PROBLEM

Photons of energy ħω = 300 keV strike aluminium atoms, Z = 13. Find the K-shell photoionisation cross section σ_K (two electrons, unpolarised light) to leading order in Zα at fixed ħω, and compare it with its low- and high-energy forms. Data: mc² = 511 keV, ƛ = ħ/mc = 0.386 pm, α = 1/137.036. Each K electron is taken to move in the field of the bare nucleus alone.

SOLUTION, WITH MARGIN COMMENTS

[Units] Momenta are in mc and k = ħω/mc². Binding costs an energy of order (Zα)²mc², so at leading order γ = 1 + k and p² = γ² − 1 = k(k + 2). Vectors are P (electron), K = kn (photon) and Q = P − K (from the nucleus), with lengths p, k, q. With θ the angle between P and K, and D = γ − p cos θ, q² = 2kD.

[Why two terms?] The bound state is concentrated at momenta of order Zα, so the nucleus must supply Q. It can act before the photon (the tail of the bound state) or after it (the first-order distortion of the final plane wave). Both terms are of the same order in Zα. With Dirac matrices a, β, polarisation ε and H_Q = a·Q + β, the resolvents are
(1 − H_Q)⁻¹ = −(1 + H_Q)/q²
(γ − H_K)⁻¹ = (γ + H_K)/(2k)
Hence the amplitude is e c A₀ V_q ψ(0) u_P†Mu/(mc²), where
M = −(a·ε)(1 + β + a·Q)/q² + (γ + β + a·K)(a·ε)/(2k)
V_q = −4πZα ħc ƛ²/q², ψ(0)² = (Zα)³/(πƛ³)

[Prefactor] One photon per volume gives (ecA₀)² = 2πα(ħc)³/(k mc²) and flux c. The density of final states is pγ dΩ/[(2π)³ƛ³mc²]. The golden rule then yields
dσ/dΩ = 8Z⁵α⁶ƛ² pγS/(kq⁴)
S is |u_P†Mu|² summed over both spins and averaged over polarisation.

[Spin sum] For the electron at rest βu = u, so Mu has upper part A and lower part B acting on a two-spinor:
A = −(σ·ε)(σ·Q)/q² + (σ·n)(σ·ε)/2
B = (1/2 − 2/q²) σ·ε
S = ⟨tr[(γ + 1)A†A + (γ − 1)B†B + 2 Re A†(σ·P)B]⟩/(2γ)
The averaged traces are
⟨tr A†A⟩ = [4 + (k − 2)D]/(2kD)
⟨tr B†B⟩ = (kD − 2)²/(2k²D²)
⟨tr A†(σ·P)B⟩ = (kD − 2)(γ − D)[1 + (k − 1)D]/(2k²D²)
Since p² sin²θ = 2γD − 1 − D², their sum factorises:
S = p² sin²θ [2 + k(k − 1)D]/(2γk²D²)
dσ/dΩ = Z⁵α⁶ƛ² p³ sin²θ [2 + k(k − 1)D]/(k⁵D⁴)

[Angular integral] Put cos θ = (γw + p)/(γ + pw). Then D = 1/(γ + pw) and sin²θ d(cos θ) = D⁴(1 − w²)dw, so
∫ sin²θ D⁻⁴ d(cos θ) = 4/3
∫ sin²θ D⁻³ d(cos θ) = (2γ/p²)L
L = 1 − ln[(γ + p)/(γ − p)]/(2γp)
With σ_T = (8π/3)α²ƛ² and k − 1 = γ − 2,
σ_K = (3/2)σ_T α⁴Z⁵ (mc²/ħω)⁵ p³ {4/3 + [γ(γ − 2)/(γ + 1)]L}

[Limits] As k → 0, L → 0 and p³ → (2k)^(3/2), so σ_K → 4√2 σ_T α⁴Z⁵(mc²/ħω)^(7/2). As k → ∞, the brace and p both grow as k, so σ_K → (3/2)σ_T α⁴Z⁵ mc²/ħω.

[Limits] Each limiting form is plotted as a fraction of the full leading-order σ_K against photon energy; Z cancels in both ratios, and the vertical line marks ħω = 300 keV. The two forms cross near 870 keV, where each gives only 0.31 of σ_K, so neither can replace the full result between the limits.

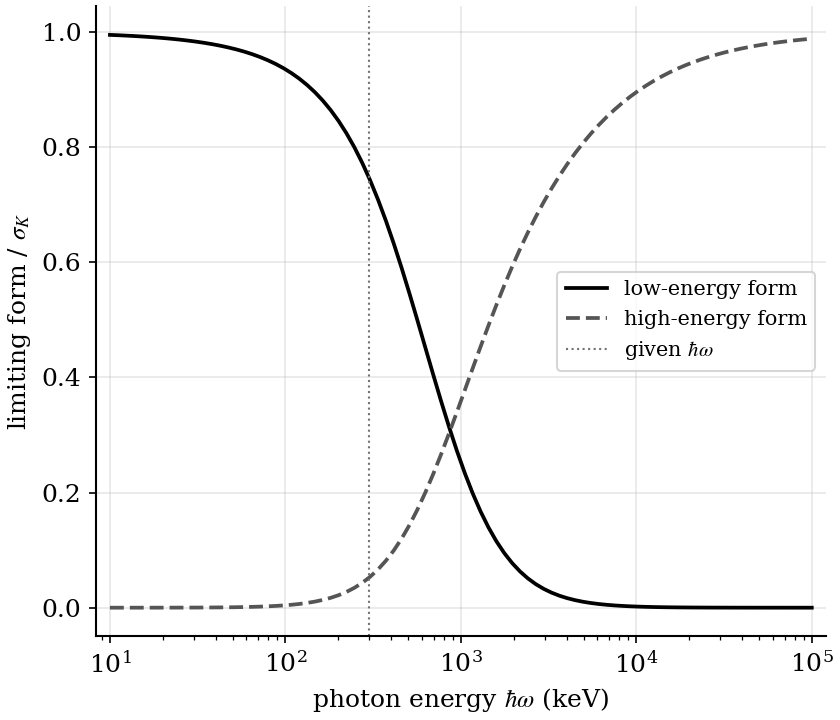

[Numbers] k = 0.5871, γ = 1.587, p = 1.232, L = 0.4700; the brace is 1.214 and σ_T = 6.652 × 10⁻²⁵ cm². Therefore

σ_K = 3.42 × 10⁻²⁶ cm² per atom.

The low-energy form gives 2.56 × 10⁻²⁶ cm² and the high-energy form 1.79 × 10⁻²⁷ cm². Both lie below σ_K, at 0.746 and 0.0523 of it.